The curves below were calculated for an electron trap placed at different positions in the depletion region of a silicon transistor at 200 K. The electric field $F$ behind them is not plotted, but it can be recovered from their shape. The trap captures electrons at a rate $cn$, where $n$ is the local electron density and $c$ is the same at every position. With $F$ taken as uniform across the layer, $n$ grows as $e^{qFx/kT}$, with $q$ the elementary charge and $kT/q=17.2$ mV. The steepness of the capture line therefore gives $F$, whatever the value of $c$.

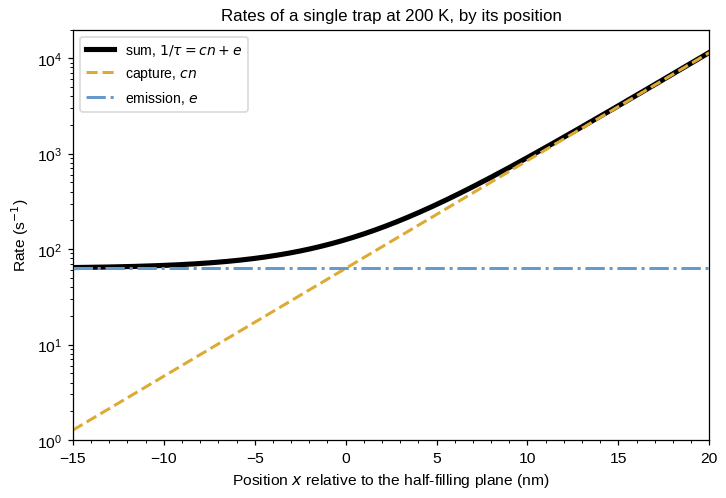

Mark where the yellow dashed line meets $10$ and $10^4\ \mathrm{s^{-1}}$. The two points lie about 26.5 nm apart, so

$$F=\frac{\ln(10^3)\times17.2\ \mathrm{mV}}{26.5\ \mathrm{nm}}\approx4.5\ \mathrm{mV/nm}.$$

Reading each position to ±0.3 nm leaves ±0.1 mV/nm. The black curve would serve only at its right end, where it joins the yellow line; further left, constant emission flattens it.

The field in turn reveals the doping $N$. For uniform doping and a band bending $\psi\approx0.65$ V at $x=0$,

$$N=\frac{\varepsilon F^2}{2q\psi}\approx1.0\times10^{16}\ \mathrm{cm^{-3}},$$

where $\varepsilon$ is 11.7 times the vacuum permittivity. Because $F$ enters squared, the reading error doubles to about 4 %; the rough value of $\psi$ adds its own.